# Defect level under clustered defects

## Premises and statement

A die carries a random number $N$ of faults. It is good if $N=0$, and the yield $Y=P(N=0)$ is the probability that a die is good. The defect level is the probability that a die which has passed the test is faulty:

$$
DL=P(N\ge 1\mid \text{pass}).
$$

Three premises define the model.

1. **Fault counts.** $N$ follows the negative-binomial law with mean $L>0$ and real clustering parameter $a>0$,
$$
p_n=P(N=n)=\frac{\Gamma(a+n)}{n!\,\Gamma(a)}\left(\frac{L}{a+L}\right)^{n}\left(\frac{a}{a+L}\right)^{a},\qquad n=0,1,2,\dots
$$
2. **Detection.** Given $N$, each fault is detected with probability $T$, independently of the other faults. The number $T$, with $0\le T\le 1$, is the fault coverage.
3. **Decision.** A die passes if none of its faults is detected, and fails otherwise. A good die therefore passes.

The result has three parts. The defect level is

$$
DL=1-\left(\frac{1+TL/a}{1+L/a}\right)^{a}.
$$

Near full coverage it becomes, to first order in $1-T$,

$$
DL\simeq(1-T)\,L\,Y^{1/a},\qquad Y=\left(1+\frac{L}{a}\right)^{-a}.
$$

For $T<1$ it lies below the defect level of Poisson counts with the same mean $L$, whose first-order form is $(1-T)L$.

## First derivation: what a pass says about the fault rate

**The count law as a mixture.** Let a die have a fault rate $\Lambda$, measured in expected faults per die, with the gamma density

$$
g(\lambda)=\frac{(a/L)^a}{\Gamma(a)}\,\lambda^{a-1}e^{-a\lambda/L},\qquad \lambda>0 .
$$

Its mean is $L$ and its variance is $L^2/a$. Given $\Lambda=\lambda$, let $N$ be Poisson with mean $\lambda$. Averaging over the rate gives

$$
\int_0^\infty \frac{e^{-\lambda}\lambda^n}{n!}\,g(\lambda)\,d\lambda
=\frac{(a/L)^a}{n!\,\Gamma(a)}\,\frac{\Gamma(a+n)}{(1+a/L)^{a+n}} .
$$

Since $(a/L)^a/(1+a/L)^{a+n}=a^aL^n/(a+L)^{a+n}$, this is $p_n$, as premise 1 requires. The variance of $N$ is the mean of the Poisson variance plus the variance of the Poisson mean, $L+L^2/a$. At fixed $L$, a smaller $a$ thus means a wider spread of counts, which is the sense in which $a$ measures clustering.

**Splitting the faults.** Let $D$ be the number of detected faults and $U$ the number of undetected ones, so that $N=D+U$. Given $\lambda$, premise 2 yields

$$
P(D=d,U=u\mid\lambda)=\frac{e^{-\lambda}\lambda^{d+u}}{(d+u)!}\,\frac{(d+u)!}{d!\,u!}\,T^d(1-T)^u
=\frac{e^{-T\lambda}(T\lambda)^d}{d!}\cdot\frac{e^{-(1-T)\lambda}\big((1-T)\lambda\big)^u}{u!}.
$$

The joint probability factorises. At fixed rate, $D$ and $U$ are independent Poisson variables with means $T\lambda$ and $(1-T)\lambda$.

**Updating the rate.** A die passes if $D=0$, which has probability $e^{-T\lambda}$ at rate $\lambda$. By Bayes' theorem the density of the rate among passing dies is proportional to

$$
e^{-T\lambda}g(\lambda)\;\propto\;\lambda^{a-1}e^{-(a/L+T)\lambda}.
$$

Normalised, it is again a gamma density with shape $a$:

$$
g(\lambda\mid\text{pass})=\frac{(a/L+T)^a}{\Gamma(a)}\,\lambda^{a-1}e^{-(a/L+T)\lambda}.
$$

Its mean is

$$
m_T=\frac{a}{a/L+T}=\frac{L}{1+TL/a}.
$$

For $T>0$ this is less than $L$: a pass shifts the distribution towards dies with low fault rates.

**The defect level.** A passing die is good if also $U=0$. At fixed rate, $U$ is independent of $D$, so

$$
1-DL=\int_0^\infty e^{-(1-T)\lambda}\,g(\lambda\mid\text{pass})\,d\lambda
=\left(\frac{a/L+T}{a/L+1}\right)^a .
$$

Multiplying numerator and denominator inside the bracket by $L/a$ gives the stated formula.

**Near full coverage.** The bracket can be written as

$$
\frac{a/L+T}{a/L+1}=1-(1-T)\frac{L}{a+L}.
$$

Expanding its $a$-th power to first order in $1-T$ gives

$$
DL\simeq(1-T)\frac{aL}{a+L}=(1-T)\frac{L}{1+L/a}.
$$

The count law at $n=0$ gives $Y=(1+L/a)^{-a}$, hence $Y^{1/a}=1/(1+L/a)$, and the stated first-order form follows.

**Comparison with Poisson counts.** If every die has the same rate $L$, the count is Poisson and the split above gives $DL_{\rm P}=1-e^{-(1-T)L}$. For the clustered law, Jensen's inequality applied to the convex function $e^{-(1-T)\lambda}$ gives, for $T<1$,

$$
1-DL>e^{-(1-T)m_T}\ge e^{-(1-T)L},
$$

where the second step uses $m_T\le L$. Therefore $DL<DL_{\rm P}$.

## Second derivation: a differential equation in the coverage

This route works on the counts themselves and introduces no fault rate.

**The pass probability as a function of coverage.** Let $t$ be a coverage between 0 and 1. A die with $n$ faults passes with probability $(1-t)^n$, so the pass probability is

$$
S(t)=\sum_{n=0}^{\infty}p_n(1-t)^n ,
$$

with $(1-t)^0=1$ also at $t=1$. At the ends of the range, $S(0)=1$ and $S(1)=p_0=Y$. Since a good die passes at any coverage,

$$
1-DL=\frac{P(N=0)}{P(\text{pass})}=\frac{S(1)}{S(T)} .
$$

The defect level thus depends on the relative fall of $S$ between $T$ and full coverage.

**A recursion for the counts.** Write $q=L/(a+L)$. The ratio of successive terms of the count law, with $\Gamma(a+n+1)=(a+n)\Gamma(a+n)$, gives

$$
(n+1)\,p_{n+1}=q\,(a+n)\,p_n .
$$

Because $p_{n+1}/p_n\to q<1$, the power series for $S$ in $s=1-t$ has radius of convergence $1/q>1$. It may be differentiated term by term for $0\le s\le1$.

**The differential equation.** Define $G=-dS/dt$. Then

$$
G=\sum_{n\ge1}n\,p_n s^{n-1}=\sum_{n\ge0}(n+1)\,p_{n+1}s^n .
$$

Inserting the recursion gives

$$
G=qa\sum_{n\ge0}p_ns^n+qs\sum_{n\ge1}n\,p_ns^{n-1}=qaS+qsG .
$$

Solving for $G$ and dividing by $S$, which is positive because $p_0>0$, gives the relative rate of fall

$$
h(t)=-\frac{1}{S}\frac{dS}{dt}=\frac{qa}{1-q(1-t)}=\frac{aL}{a+Lt}=\frac{L}{1+tL/a}.
$$

**The defect level.** Integration from $T$ to 1 yields

$$
\ln\frac{S(1)}{S(T)}=-\int_T^1\frac{aL}{a+Lt}\,dt=-a\ln\frac{a+L}{a+TL}.
$$

Exponentiating and using $1-DL=S(1)/S(T)$,

$$
DL=1-\left(\frac{a+TL}{a+L}\right)^a=1-\left(\frac{1+TL/a}{1+L/a}\right)^a .
$$

**Near full coverage.** In the form $DL=1-\exp\left(-\int_T^1h\,dt\right)$, the first-order term is $(1-T)\,h(1)$, with $h(1)=L/(1+L/a)$. Setting $T=0$ in the integrated equation, where $S(0)=1$, gives $Y=S(1)=(1+L/a)^{-a}$. Hence $h(1)=L\,Y^{1/a}$, and the first-order form follows.

**Comparison with Poisson counts.** The Poisson law with mean $L$ satisfies $(n+1)p_{n+1}=Lp_n$. The same summation then gives $G=LS$, so its relative rate of fall is the constant $L$ and $DL_{\rm P}=1-e^{-(1-T)L}$. For the clustered law $h(t)<L$ at every $t>0$. The integral from $T<1$ to 1 is therefore less than $(1-T)L$, and $DL<DL_{\rm P}$.

## An FPGA die in early ramp

Take a model FPGA die with mean fault count $L=$ 2 and an assumed clustering parameter $a=$ 1.5. The model yield is $Y=$ 0.281.

A Poisson law can be matched to the clustered one in two ways. At equal mean, its defect level is $1-e^{-(1-T)L}$. At equal yield, its mean is $-\ln Y$ and its defect level is $1-Y^{1-T}$. The clustered value is below this second one too for $0<T<1$: since the logarithm is strictly concave, $\ln(1+TL/a)>T\ln(1+L/a)$, and therefore

$$
a\ln\frac{1+L/a}{1+TL/a}<(1-T)\,a\ln(1+L/a)=-(1-T)\ln Y .
$$

The table gives defect levels as fractions of the passing dies, for three assumed coverages.

| Coverage $T$ | Clustered $DL$ | First-order form | Poisson, equal yield | Poisson, equal mean |
|---|---|---|---|---|
| 0.90 | 0.0845 | 0.0857 | 0.119 | 0.181 |
| 0.95 | 0.0425 | 0.0429 | 0.0616 | 0.0952 |
| 0.99 | 0.00856 | 0.00857 | 0.0126 | 0.0198 |

The first-order form lies above the clustered value in each row. This follows from Bernoulli's inequality, $(1-x)^a\ge1-ax$ for $a\ge1$ and $0\le x\le1$, with $x=(1-T)L/(a+L)$. For $0<a<1$ the inequality is reversed, and for $a=1$ the two forms coincide.

The expansion near full coverage and the two Poisson matches are shown here as defect levels over the whole range of $T$, with $L=$ 2 and $a=$ 1.5 held fixed. The first-order line touches the clustered curve at $T=1$ and rises away from it as the coverage falls. The Poisson curve of equal yield meets the clustered one at both ends and lies above it in between, while the Poisson curve of equal mean meets it only at $T=1$.

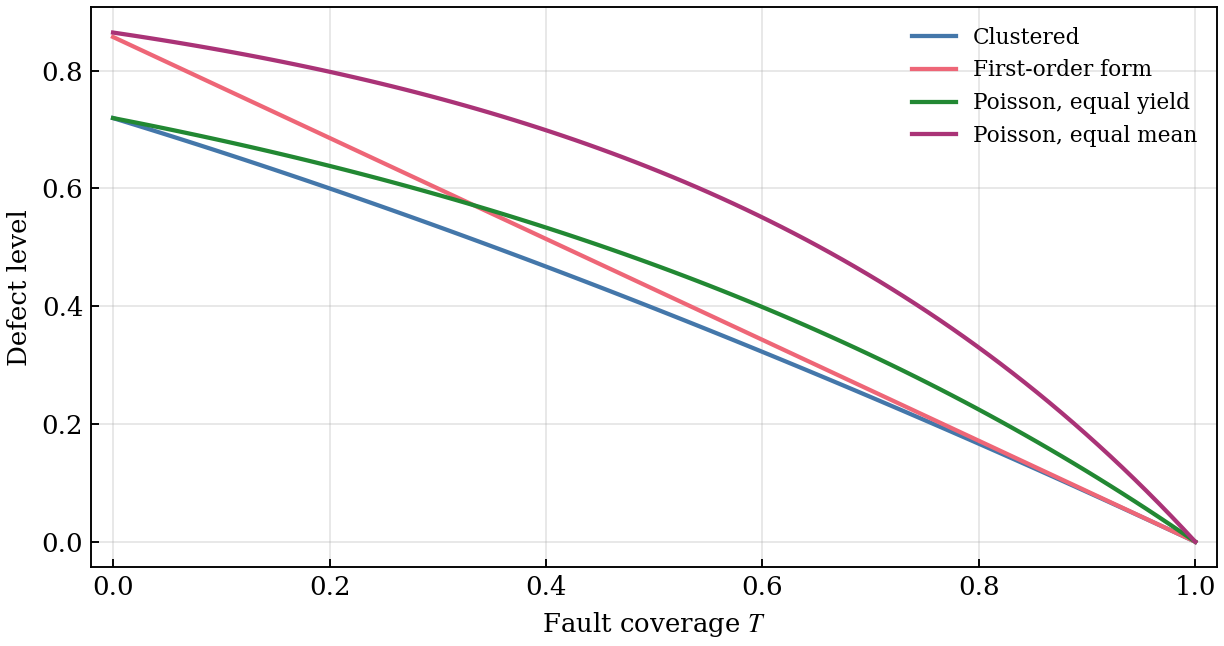

At coverage 0.95, the mean fault rate of the first derivation falls from 2 faults per die before the test to 0.882 among passing dies.

Solving the formula for the coverage that gives a chosen defect level $d$, with $0\le d\le 1-Y$, yields

$$
T=\left(1+\frac{a}{L}\right)(1-d)^{1/a}-\frac{a}{L}.
$$

For a target $d=$ 0.01, the clustered model requires $T=$ 0.9883. The Poisson model with the same mean requires $T=1+\ln(1-d)/L=$ 0.9950. If the counts are clustered as assumed, the Poisson model demands more coverage than the target needs.

## What each route assumes

**Both routes** use the three premises: negative-binomial counts, independent detection of each fault with the same probability $T$, and rejection of a die if at least one fault is detected. The count law alone does not fix the defect level. To see this, keep premises 1 and 3, but let all faults on a faulty die be detected together with probability $T$ and missed together with probability $1-T$. Each fault still has detection probability $T$, yet

$$
DL_{\rm joint}=\frac{(1-T)(1-Y)}{Y+(1-T)(1-Y)} .
$$

For the model die at coverage 0.95 this is 0.114, whereas independent detection gives 0.0425. The value of the defect level thus depends on the detection premise as well as on the count law.

**The first route** also uses a gamma-distributed rate with Poisson counts at fixed rate. For the defect level this is a representation and adds no physical premise: premises 1 and 2 already fix the joint distribution of $D$ and $U$, and the mixture reproduces it. Reading $m_T$ as the mean of a physical fault rate among passing dies does add a premise, namely that such a rate exists on each die and has the gamma density $g$.

**The second route** uses the recursion between successive count probabilities, the normalisation $S(0)=1$ and term-by-term differentiation, which the radius of convergence justifies. It needs no cause for the clustering. The coverages between $T$ and 1 are values of a mathematical variable in $S(t)$, so no sequence of tests has to exist. Reading $h(t)\,dt$ as the fraction of passing dies newly rejected when coverage rises by $dt$ adds the premise that the tests are nested, so that each fault detected at one coverage is also detected at every higher one.